## Problem

**Lecturer:** An image sensor sits in a cavity of volume $V$ = 50 mm³. The lid is joined to the substrate by a closed line of epoxy, and water vapour enters through this line. Find the slowest relaxation rate of the cavity humidity, and the time at which the relative humidity inside reaches its limit. The data are:

- length of the epoxy line around the cavity: $w$ = 40 mm
- height of the epoxy between lid and substrate: $b$ = 0.05 mm
- path through the epoxy from outside to cavity: $L$ = 1 mm
- temperature, equal everywhere and constant: $T$ = 333 K
- relative humidity outside, constant: 85 %
- limit for the relative humidity inside: 50 %
- assumed diffusivity of water in the model epoxy: $D$ = 2 × 10⁻¹² m²/s
- assumed solubility of water in the model epoxy: $S$ = 0.02 mol m⁻³ Pa⁻¹

Solubility is defined by $c=Sp$, where $c$ is the molar concentration of water in the epoxy in equilibrium with vapour at partial pressure $p$. At time $t=0$ both epoxy and cavity are dry, and the outer face meets the humid air.

**Student:** What may I take for granted about the package?

**Lecturer:** Lid, substrate and sensor neither pass nor take up water. The vapour is an ideal gas and is well mixed in the cavity. Both faces of the epoxy are in equilibrium with the vapour next to them. $D$ and $S$ are constant, and the flow is one-dimensional through the constant area $A=wb$.

## Solution

**Student:** Then this is a resistor charging a capacitor. With a straight concentration profile, the flow into the cavity is $ADS(p_o-p)/L$, where $p_o$ is the vapour pressure outside. The cavity holds $pV/(RT)$ moles, so

$$\frac{V}{RT}\frac{dp}{dt}=\frac{ADS}{L}(p_o-p),\qquad \tau_w=\frac{VL}{ADSRT}.$$

Why would I need more?

**Lecturer:** Your straight profile lets every mole that enters the epoxy pass directly into the cavity. But the epoxy must fill up too. Compare what the two hold in equilibrium with the outside air: $ALSp_o$ moles in the epoxy and $p_oV/(RT)$ in the cavity. Their ratio is

$$\kappa=\frac{ALSRT}{V}.$$

**Student:** The epoxy is tiny. Its area is 40 mm × 0.05 mm = 2 mm², so its volume is 2 mm³ against 50 mm³ of cavity. Surely that ratio is small?

**Lecturer:** The volume ratio is small, but the concentrations differ. The vapour has concentration $p/(RT)$ and the epoxy has $Sp$, so the epoxy is more concentrated by the factor

$SRT$ = 0.02 mol m⁻³ Pa⁻¹ × 8.314 J mol⁻¹ K⁻¹ × 333 K = 55.4.

The units cancel because 1 J = 1 Pa m³. Hence

$\kappa$ = 2 mm³ × 55.4 / (50 mm³) = 2.21.

In this model the epoxy holds more than twice as much water as the cavity.

### The diffusion problem

**Student:** All right, then I need the profile. What replaces my equation?

**Lecturer:** Measure $x$ from the outer face, so that the cavity is at $x=L$. In the epoxy $c_t=Dc_{xx}$, with subscripts for derivatives. The flow in the direction of $x$ is $-ADc_x$, and at $x=L$ it fills the cavity:

$$\frac{V}{RT}\frac{dp}{dt}=-AD\,c_x(L,t),\qquad c(L,t)=Sp(t).$$

Use $\xi=x/L$, $\theta=Dt/L^2$ and the deficit $u=1-c/(Sp_o)$. The problem becomes

$$u_\theta=u_{\xi\xi},\qquad u(0,\theta)=0,\qquad u_\theta(1,\theta)=-\kappa\,u_\xi(1,\theta),$$

with $u=1$ at the start in the epoxy and in the cavity.

**Student:** You'll now try $u=\phi(\xi)e^{-\lambda\theta}$. Who says that $\lambda$ is real and positive?

**Lecturer:** The equations do. They require $\phi''=-\lambda\phi$, $\phi(0)=0$ and $\phi'(1)=\lambda\phi(1)/\kappa$. Multiply the first by the complex conjugate of $\phi$ and integrate by parts:

$$\int_0^1|\phi'|^2d\xi=\lambda\left[\int_0^1|\phi|^2d\xi+\frac{|\phi(1)|^2}{\kappa}\right].$$

The left side is positive, since $\phi'=0$ throughout would give $\phi=0$. The bracket is positive as well, so $\lambda$ is real and positive. Write $\lambda=q^2$ with $q>0$. Then $\phi=\sin q\xi$, and the condition at the cavity reads $q\cos q=q^2\sin q/\kappa$, or

$$q\tan q=\kappa=\frac{ALSRT}{V}.$$

**Student:** That has infinitely many roots. Which one do I use?

**Lecturer:** On $0<q<\pi/2$ the function $q\tan q$ rises from zero without bound, so there is one root $q_1$ there. The next root $q_2$ lies between $\pi$ and $3\pi/2$, and so on. The smallest root gives the slowest rate:

$$k=\frac{Dq_1^2}{L^2},\qquad \tau=\frac1k.$$

For $\kappa$ = 2.21 the root is $q_1$ = 1.107, with the angle in radians. Therefore

$k$ = 2 × 10⁻¹² m²/s × (1.107)² / (1 mm)² = 2.45 × 10⁻⁶ s⁻¹,

and $\tau$ = 4.08 × 10⁵ s = 113 h.

### Comparing with the resistor and capacitor

**Student:** My formula gives $\tau_w=L^2/(D\kappa)$ = 62.7 h. Can I repair it without a root finder?

**Lecturer:** You can enclose the answer. Since $1/\kappa=(\cot q_1)/q_1$,

$$\frac{D(\tau-\tau_w)}{L^2}=\frac1{q_1^2}-\frac{\cot q_1}{q_1}=\frac13+\frac{q_1^2}{45}+\cdots$$

This follows from the series $\cot q=1/q-q/3-q^3/45-\cdots$, in which every term after the first has a negative coefficient. The right side therefore grows with $q_1$, from $1/3$ at zero to $4/\pi^2$ at $\pi/2$. So for every positive $\kappa$

$$\tau_w+\frac{L^2}{3D}<\tau<\tau_w+\frac{4L^2}{\pi^2D}.$$

Here $L^2/D$ = 139 h, and the bounds are 109 h and 119 h.

**Student:** So when is my own formula right?

**Lecturer:** Divide the inequality by $\tau_w=L^2/(D\kappa)$:

$$1+\frac{\kappa}{3}<\frac{\tau}{\tau_w}<1+\frac{4\kappa}{\pi^2}.$$

As $\kappa\to0$, the ratio tends to one. Your formula is the limit of a weakly sorbing seal, one that holds little water compared with the cavity.

### The time to the humidity limit

**Student:** Now I put $\tau$ into $1-e^{-t/\tau}$ and solve for the time?

**Lecturer:** First find how strongly the slow mode is excited. The bracket in the integral identity tells us how to weight the cavity. Define

$$\langle f,g\rangle=\int_0^1fg\,d\xi+\frac{f(1)g(1)}{\kappa}.$$

Integrating by parts twice gives $(q_m^2-q_n^2)\langle\phi_m,\phi_n\rangle=0$, so different modes are orthogonal. By the spectral theorem for this self-adjoint problem they form a complete set. The starting deficit is one everywhere, so the coefficient of $\sin q_n\xi$ is

$$\frac{\langle1,\phi_n\rangle}{\langle\phi_n,\phi_n\rangle}
=\frac{1/q_n}{\frac12+\frac{\sin2q_n}{4q_n}}
=\frac{4}{2q_n+\sin2q_n}.$$

In the numerator, the integral gives $(1-\cos q_n)/q_n$ and the cavity gives $\sin q_n/\kappa=\cos q_n/q_n$. In the denominator, the integral gives $\frac12-\sin2q_n/(4q_n)$ and the cavity gives $\sin2q_n/(2q_n)$. Setting $\xi=1$ yields the cavity pressure:

$$\frac{p(t)}{p_o}=1-\sum_{n=1}^{\infty}a_ne^{-Dq_n^2t/L^2},\qquad a_n=\frac{4\sin q_n}{2q_n+\sin2q_n}.$$

**Student:** For our root I get $a_1$ = 1.187. That is above one! With the first term alone, the cavity would start at negative humidity.

**Lecturer:** The first term alone does not describe the start. At $t=0$ the whole sum equals one, and the later terms supply the difference. Their signs alternate, because $\sin q_n$ changes sign from one root to the next. Using $\tan q_n=\kappa/q_n$, their size is

$$|a_n|=\frac{2\kappa\sqrt{q_n^2+\kappa^2}}{q_n\,(q_n^2+\kappa^2+\kappa)}
=2\kappa\sqrt{1+\frac{\kappa^2}{q_n^2}}\;\frac{1}{q_n^2+\kappa^2+\kappa},$$

which falls as $q_n$ grows. The exponentials fall with $n$ too. By the alternating series theorem, dropping all terms after the first changes the sum by less than the size of the second term.

**Student:** Then I keep the first term and check the second afterwards. But the limit is a relative humidity, and I have no saturation pressure.

**Lecturer:** You don't need one. Inside and outside have the same temperature, hence the same saturation pressure, and it cancels:

$f=p/p_o$ = 50 % / (85 %) = 0.5882.

Setting $a_1e^{-t/\tau}=1-f$ gives

$$t=\tau\ln\frac{a_1}{1-f}.$$

With numbers, $t$ = 113 h × ln(1.187 / 0.4118) = 120 h, or 5.00 days.

**Student:** And the second term?

**Lecturer:** With $q_2$ = 3.683, its size at this time is 2.0 × 10⁻⁶. That is less than one ten-thousandth of the deficit $1-f$, so the first term suffices here.

**Student:** My resistor and capacitor would have given $\tau_w\ln[1/(1-f)]$ = 55.6 h. Does the difference matter for the sensor?

**Lecturer:** Your time is less than half of the model's result. Put it into the series with two terms, and the relative humidity in the cavity is then 23 %, still below the limit of 50 %. The initially dry epoxy takes up water while the cavity fills, and this delays the rise.

This comparison of your charging law with the two-term series is plotted over time, with the outside humidity held at 85 % and $\kappa$ at 2.21. The curves begin at 10 h, because the earliest part of the rise needs more terms of the series. Your curve crosses the humidity limit at 55.6 h, the series only at 120 h.

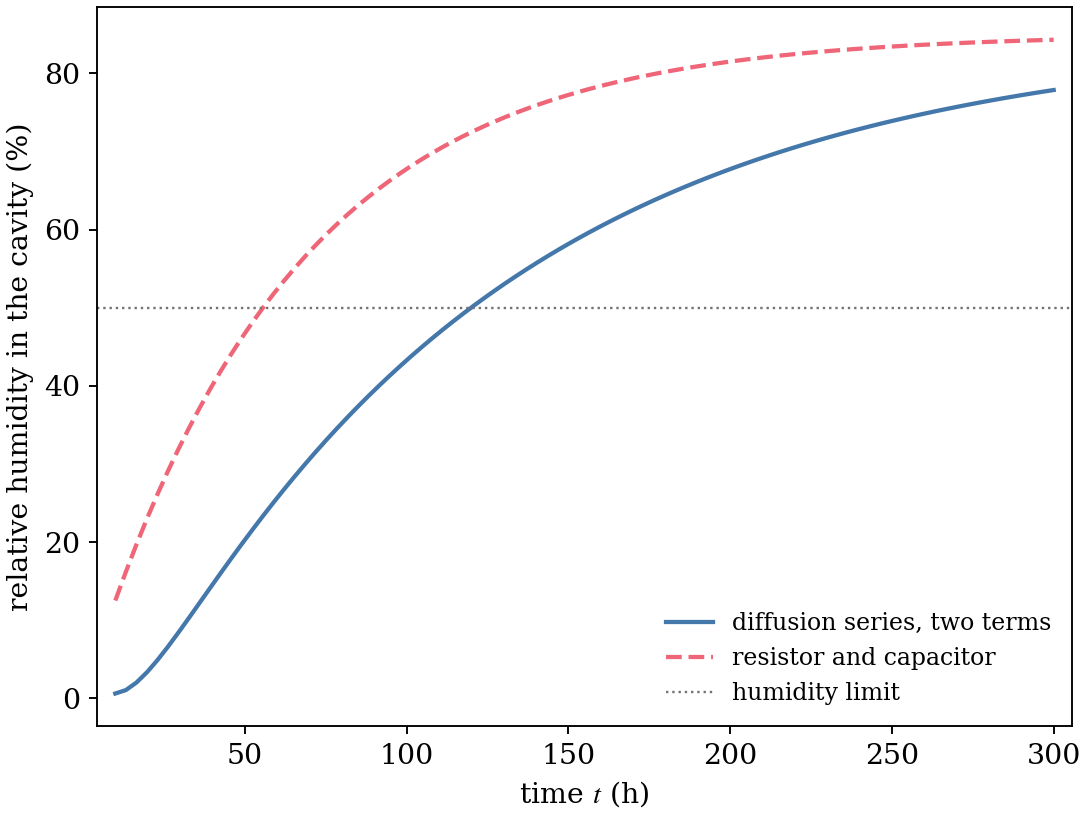

**Student:** So the answer for this model package is a slowest rate of 2.45 × 10⁻⁶ s⁻¹, a time constant of 113 h, and 120 h until the humidity limit is reached.

**Lecturer:** Yes. The rate follows from $q\tan q=ALSRT/V$, and the dry start enters through $a_1$.